\section*{Two-photon resist, two exposures: why is my pitch-halved image weaker than 1/3, and what is the leftover at the old pitch?}

I am working through a pitch-halving exercise with a model two-photon resist. Two ArF exposures, each a fringe pattern of pitch $P=$ 80 nm, are made one after the other. The second is meant to be displaced by $P/2$. Each exposure is stored separately as the square of its intensity, and the stored signals add. I expected a pure sinusoid of pitch $P/2$ with visibility 1/3.

The exercise gives a profile of the stored signal, split into Fourier components. Each amplitude is divided by the mean signal. The values are made up for the exercise and rounded, and the errors are independent standard errors:
\begin{equation}
V_1=0.075\pm 0.004\quad(\text{pitch }P),\qquad
V_2=0.286\pm 0.006\quad(\text{pitch }P/2).
\end{equation}
A crest of the pitch-$P$ component sits exactly on a minimum of the pitch-$P/2$ component. Both exposures have the same fringe contrast, and the step is wrong by less than $P/4$. Is the leftover caused by unequal doses or by a bad step? And can I get the fringe contrast and the step error, with error bars, from these two numbers?

\section*{Answer}

It is the step. The two amplitudes give a fringe contrast of 0.899 $\pm$ 0.013 and a step error of 1.49 $\pm$ 0.08 nm in magnitude. Most of the missing visibility, however, comes from the fringe contrast.

\subsection*{Where the 1/3 comes from}

Take $N$ exposures of intensity $1+\cos\theta$, with $\theta=2\pi x/P$, stepped by $P/N$ and stored independently as $N$-th powers. Since $1+\cos\theta=\tfrac12(e^{i\theta/2}+e^{-i\theta/2})^2$, the binomial theorem gives
\begin{equation}
(1+\cos\theta)^N=2^{-N}\sum_{k=-N}^{N}\binom{2N}{N+k}e^{ik\theta}.
\end{equation}
Stepping multiplies harmonic $k$ of exposure $j$ by $e^{2\pi ijk/N}$. The sum of these factors over $j=0,\dots,N-1$ is $N$ if $N$ divides $k$, and zero otherwise. The terms $k=0$ and $k=\pm N$ survive:
\begin{equation}
S_N=\frac{N}{2^N}\left[\binom{2N}{N}+2\cos N\theta\right],\qquad
\text{visibility}=\frac{2}{\binom{2N}{N}}.
\end{equation}
This is 1/3 for $N=2$ and 1/10 for $N=3$.

Separate storage matters. For $N=2$ the intensities themselves add to $(1+\cos\theta)+(1-\cos\theta)=2$, so a resist that squared their sum would hold no pattern.

\subsection*{Dose or step?}

Now let each exposure have intensity $1+m\cos\theta_j$ with contrast $0<m\le1$. Let the step be $P/2+\delta$, and define $\varepsilon=2\pi\delta/P$. Let unequal doses weight the two stored signals by $1+\eta$ and $1-\eta$, with $|\eta|<1$. Measure position by the phase $\psi$ midway between the two errors, so that $\theta_1=\psi-\varepsilon/2$ and $\theta_2=\psi+\pi+\varepsilon/2$. Squaring and adding gives
\begin{equation}
\begin{aligned}
S={}&2+m^2+4m\left[\sin\tfrac{\varepsilon}{2}\sin\psi+\eta\cos\tfrac{\varepsilon}{2}\cos\psi\right]\\
&+m^2\left[\cos\varepsilon\cos2\psi+\eta\sin\varepsilon\sin2\psi\right].
\end{aligned}
\end{equation}

Changing the sign of $\varepsilon$ is equivalent to the reflection $\psi\to-\psi$, and changing the sign of $\eta$ is equivalent to $\psi\to\pi-\psi$. Neither reflection affects whether a crest sits on a minimum, so take $\varepsilon\ge0$ and $\eta\ge0$. Your bound on the step means $\varepsilon<\pi/2$.

The pitch-$P$ component then has its crest at a phase $\alpha$ between 0 and $\pi/2$, because both its coefficients are non-negative. The pitch-$P/2$ component has a crest at $\beta$, where $\tan2\beta=\eta\tan\varepsilon$ and $0\le\beta<\pi/4$. Its minima lie at $\beta\pm\pi/2$. A crest on a minimum therefore requires $\alpha-\beta=\pm\pi/2$. Within the stated ranges this forces $\alpha=\pi/2$ and $\beta=0$. The coefficient of $\cos\psi$ must vanish, so $\eta=0$: the doses are equal.

With an exact step and unequal doses, the leftover would instead be $4m\eta\cos\psi$, with its crest on a \emph{maximum} of the fine pattern.

\subsection*{Solving for contrast and step error}

With $\eta=0$ and $s=\sin(\varepsilon/2)$, the two amplitudes divided by the mean are
\begin{equation}
V_1=\frac{4ms}{2+m^2},\qquad
V_2=\frac{m^2(1-2s^2)}{2+m^2}.
\end{equation}
Write $q=2+m^2$. The first equation gives $s=V_1q/(4m)$. Inserting this in the second gives
\begin{equation}
V_1^2q^2-8(1-V_2)q+16=0.
\end{equation}
The product of the roots is $16/V_1^2$, so the larger root is at least $4/V_1$. Since $V_1<1$, that exceeds 4, whereas $m\le1$ requires $q\le3$. The smaller root is the physical one. With $u=1-V_2$ and $r=\sqrt{u^2-V_1^2}$,
\begin{equation}
q=\frac{4}{u+r},\qquad m=\sqrt{q-2},\qquad
|\delta|=\frac{P}{\pi}\arcsin\frac{V_1q}{4m}.
\end{equation}
Your data give $q=$ 2.809, hence $m=$ 0.899 and $|\delta|=$ 1.49 nm.

The sign of $\delta$ cannot be recovered from this profile. Reversing it changes $\sin\psi$ to $-\sin\psi$ in $S$, which is the same profile moved by $P/2$.

\subsection*{Carrying the errors through}

Differentiating $q$ gives
\begin{equation}
\frac{\partial q}{\partial V_1}=\frac{q^2V_1}{4r},\qquad
\frac{\partial q}{\partial V_2}=\frac{q}{r}.
\end{equation}
Because $dm=dq/(2m)$,
\begin{equation}
\frac{\partial m}{\partial V_1}=\frac{q^2V_1}{8mr},\qquad
\frac{\partial m}{\partial V_2}=\frac{q}{2mr}.
\end{equation}
For the step, take $\delta\ge0$ and differentiate $\ln s=\ln V_1+\ln q-\ln m-\ln4$. This gives
\begin{equation}
\frac{ds}{s}=\frac{dV_1}{V_1}-\frac{2-m^2}{2m^2q}\,dq .
\end{equation}
Since $s=\sin(\pi\delta/P)$, we also have $d\delta=(P/\pi)\tan(\pi\delta/P)\,ds/s$. Therefore
\begin{equation}
\begin{aligned}
\frac{\partial\delta}{\partial V_1}&=\frac{P}{\pi}\tan\frac{\pi\delta}{P}
\left[\frac1{V_1}-\frac{(2-m^2)qV_1}{8m^2r}\right],\\
\frac{\partial\delta}{\partial V_2}&=-\frac{P}{\pi}\tan\frac{\pi\delta}{P}\,
\frac{2-m^2}{2m^2r}.
\end{aligned}
\end{equation}

Multiplying each derivative by the standard error of its datum gives these first-order contributions, in magnitude:

\begin{center}
\begin{tabular}{lcc}
Source & error in $m$ & error in $\delta$ (nm)\\
\hline
$V_1$ & 4.6 × 10⁻⁴ & 0.079\\
$V_2$ & 0.013 & 0.0093\\
\end{tabular}
\end{center}

The data errors are independent, so each column adds in quadrature:
\begin{equation}
m=0.899\pm 0.013,\qquad
|\delta|=(1.49\pm 0.08)\ \text{nm}.
\end{equation}
The fine-pitch amplitude sets the error of the contrast, and the leftover sets the error of the step. To tighten the step error, improve $V_1$ first.

These error bars take the crest-on-minimum observation as exact, along with the equal contrasts and the square-law storage.

\subsection*{What cost you the visibility?}

With the same contrast and an exact step, the visibility would be $V_0=m^2/(2+m^2)=$ 0.288. The shortfall from 1/3 therefore splits exactly:
\begin{equation}
\frac13-V_2=\left(\frac13-V_0\right)+V_0(1-\cos\varepsilon).
\end{equation}
The first term, from imperfect fringe contrast, is 0.045. The second, from the step, is 0.0020. Correcting the step removes the leftover at pitch $P$, but recovering most of the lost visibility requires better fringes.

The plot below shows both amplitudes against the size of the step error, for equal doses and $P=$ 80 nm, at the contrast $m=$ 0.899 found above; $V_2$ is also drawn for full contrast, $m=1$. Your two data are marked at the step error they give. Following the curves from there to zero step error removes $V_1$ but hardly raises $V_2$, whereas going to full contrast lifts $V_2$ much more.

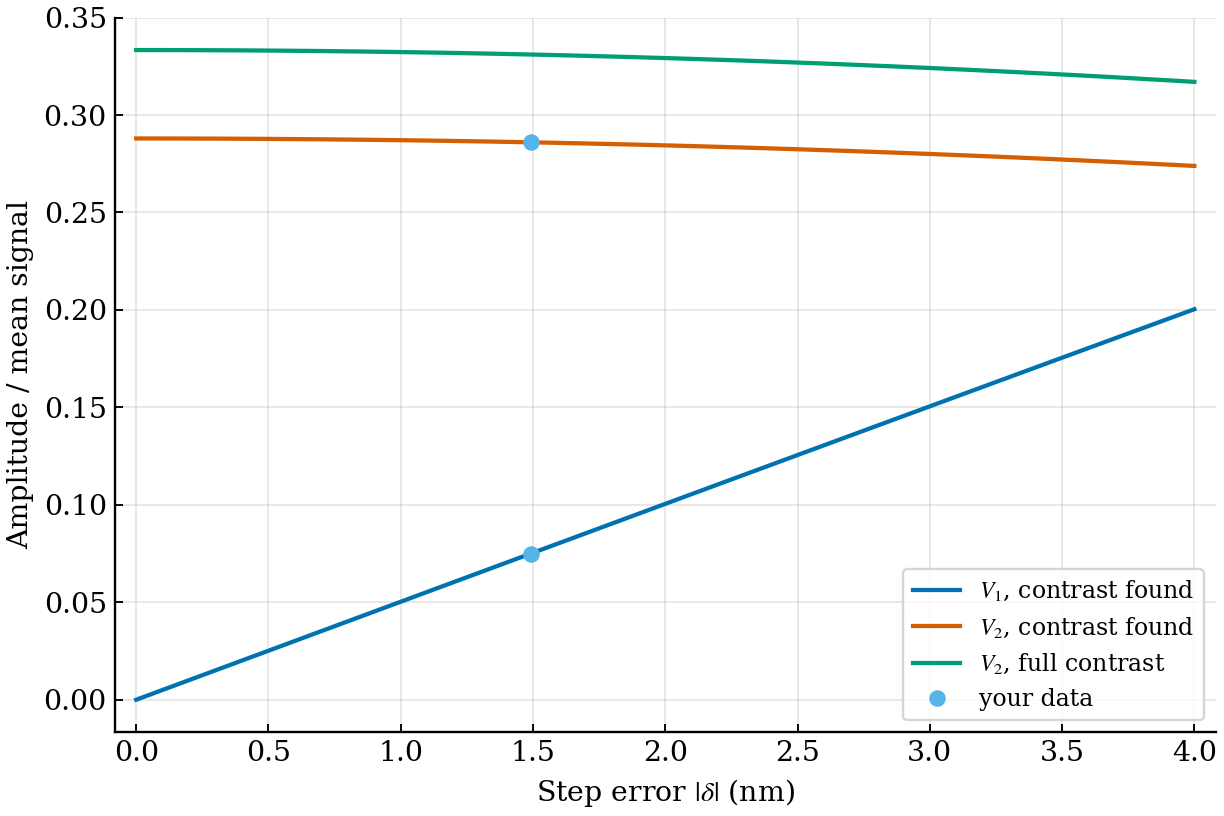

\subsection*{Don't read the step error from the peak spacing}

Dividing $S$ by its mean gives $1+V_1\sin\psi+V_2\cos2\psi$ for $\delta\ge0$. Its derivative is $\cos\psi\,(V_1-4V_2\sin\psi)$. As $V_1<4V_2$ here, the maxima lie at $\psi_0$ and $\pi-\psi_0$, where
\begin{equation}
\sin\psi_0=\frac{V_1}{4V_2}=\frac{\sin(\varepsilon/2)}{m\cos\varepsilon}.
\end{equation}
The peak spacings alternate between $P/2-P\psi_0/\pi$ and $P/2+P\psi_0/\pi$, which are 38.33 nm and 41.67 nm. Half their difference is 1.67 nm, more than the actual step error of 1.49 nm.

The reason is that $m\cos\varepsilon<1$, so $\psi_0>\varepsilon/2$. Each exposure's sloping background pulls the other's peak, and the stored peaks are displaced further than the fringes that made them. The harmonic amplitudes let you remove that pull.